Dear colleague,

For the first step of your boron spike anneal, the quantity to check is the smallest time step $\Delta t$ that keeps the concentration nonnegative. I take linear finite elements on a uniform mesh of spacing $h$, zero flux at both ends, a diffusivity $D$ that is constant during the step, and backward Euler in time. With hat functions $\varphi_i$ and nodal concentrations $c_i$, the scheme is
\begin{equation}
(M+\Delta t\,K)\,c^{n+1}=M\,c^{n},\qquad
M_{ij}=\int\varphi_i\varphi_j\,dx,\quad
K_{ij}=D\int\varphi_i'\varphi_j'\,dx .
\label{scheme}
\end{equation}
An interior row of $M$ is $h\,(1/6,\,2/3,\,1/6)$ and one of $K$ is $(D/h)(-1,\,2,\,-1)$. In an end row the diagonal entries are halved and one neighbour is missing. The lumped matrix $M_L$ is diagonal and holds the row sums of $M$: $h$ inside, $h/2$ at the ends. I write $r=D\,\Delta t/h^2$.

\textbf{Wrong attempt (its conclusion is false).} Lump the mass that multiplies the unknowns and keep the old profile as it stands:
\begin{equation}
(M_L+\Delta t\,K)\,c^{n+1}=M\,c^{n}.
\label{wrong}
\end{equation}
Divided by $h$, the off-diagonal entries on the left are $-r$, which is negative for every $\Delta t>0$. ``Hence the consistent-mass scheme has no minimum time step.''

\textbf{The symptom.} Set $\Delta t=0$. Nothing may move, yet (\ref{wrong}) turns a profile $(0,1,0)$ around an interior node into $(1/6,\,2/3,\,1/6)$. To measure this spreading for any $\Delta t$, take an unbounded mesh and a profile of finite extent, multiply the equation by $j^2$ and sum over the nodes $j$. Since
\begin{equation}
\sum_j j^2\,(c_{j-1}-2c_j+c_{j+1})=2\sum_j c_j ,
\end{equation}
and since the dose $\sum_j c_j$ and the mean position are conserved, the variance of the profile grows in one step by
\begin{equation}
\Delta\sigma^2_{\rm wrong}=2D\,\Delta t+\frac{h^2}{3}.
\label{var}
\end{equation}
The second term does not vanish with $\Delta t$, and it is added again at each step.

\textbf{The faulty line} is (\ref{wrong}). The two mass matrices in (\ref{scheme}) come from one time derivative, $M(c^{n+1}-c^n)/\Delta t$, so they must be lumped together or not at all. With the same matrix on both sides, the sum over $j^2$ gives $\Delta\sigma^2=2D\,\Delta t$.

\textbf{Mended derivation.} Keep $M$ on both sides and let $A=(M+\Delta t\,K)/h$. Its interior rows are
\begin{equation}
\left(\frac16-r,\;\; \frac23+2r,\;\; \frac16-r\right),
\end{equation}
and the end rows have the same off-diagonal entry. These entries are nonpositive if and only if
\begin{equation}
r\ge\frac16,\qquad\text{that is,}\qquad \Delta t\ge\Delta t_{\min}=\frac{h^2}{6D}.
\label{bound}
\end{equation}

This guarantees a nonnegative update. The row sums of $A$ are 1 inside and $1/2$ at the ends. Suppose the smallest new value, $c_m^{n+1}$, were negative. Because $A_{mj}\le0$ for $j\ne m$,
\begin{equation}
\sum_j A_{mj}c_j^{n+1}\le c_m^{n+1}\sum_j A_{mj}<0,
\end{equation}
whereas the right-hand side $(Mc^n)_m/h$ is nonnegative for $c^n\ge0$. That is a contradiction.

Below the bound, positivity can fail. Put $s=1/6-r$ with $0<r<1/6$, and start on an unbounded mesh from the value $C$ at node 0 and zero elsewhere. The decaying solution of $Ag=\delta_{j0}$ is
\begin{equation}
g_j=\frac{(-q)^{|j|}}{\sqrt{1-4s}},\qquad
q=\frac{1-2s-\sqrt{1-4s}}{2s}.
\end{equation}
Since $M/h=A/(6s)-(r/s)I$, where $I$ is the identity matrix, the second neighbour receives
\begin{equation}
c_2^{n+1}=-\,C\,\frac{r}{s}\,\frac{q^2}{\sqrt{1-4s}}<0 .
\label{neg}
\end{equation}

If you lump on both sides, the off-diagonal entries are $-r$, the row sums are unchanged and the right-hand side is $M_Lc^n\ge0$. The same argument then gives nonnegative values for every $\Delta t>0$: the lower bound is gone.

\textbf{Size of the error.} Take your 2 nm mesh, a first step of 0.01 s and an assumed boron diffusivity of 10 nm$^2$/s. Then $r=0.0250$, and (\ref{bound}) demands $\Delta t_{\min}=0.0667$ s, where the wrong attempt demanded nothing. For the single-node profile, (\ref{neg}) gives a second-neighbour value of $-1.14\,\%$ of the initial peak.

The plot below shows the second-neighbour value after one step from the single-node profile, relative to the initial peak $C$, against $\Delta t$ for $h=2$ nm and $D=10$ nm$^2$/s. With the consistent mass it is negative for every step between zero and $\Delta t_{\min}$ and positive beyond. With the mass lumped on both sides, or on the left only as in the wrong attempt, it stays positive for every $\Delta t>0$.

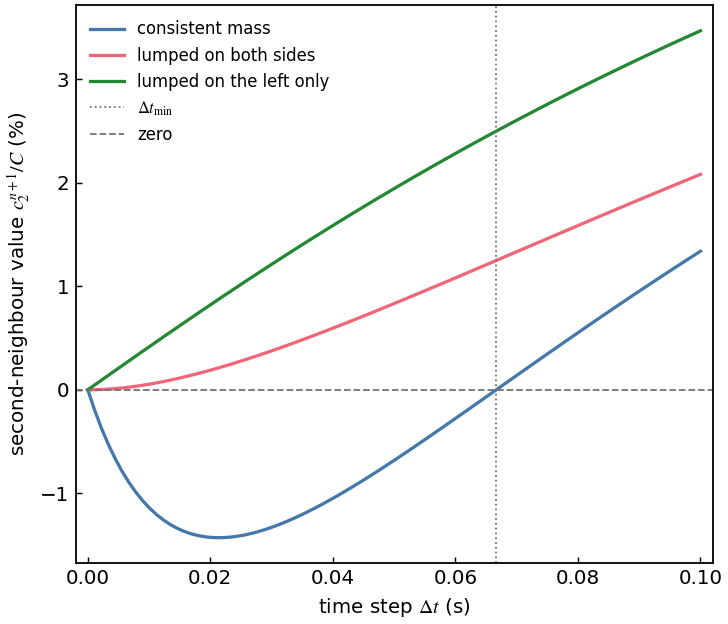

The one-sided scheme hides this negative value behind false diffusion. Its variance grows by 1.53 nm$^2$ instead of 0.200 nm$^2$, an excess of 6.67 times the correct growth. In this model you can keep the 0.01 s step by lumping both sides, or keep the consistent mass and refine the mesh to $h\le\sqrt{6D\,\Delta t}=0.775$ nm.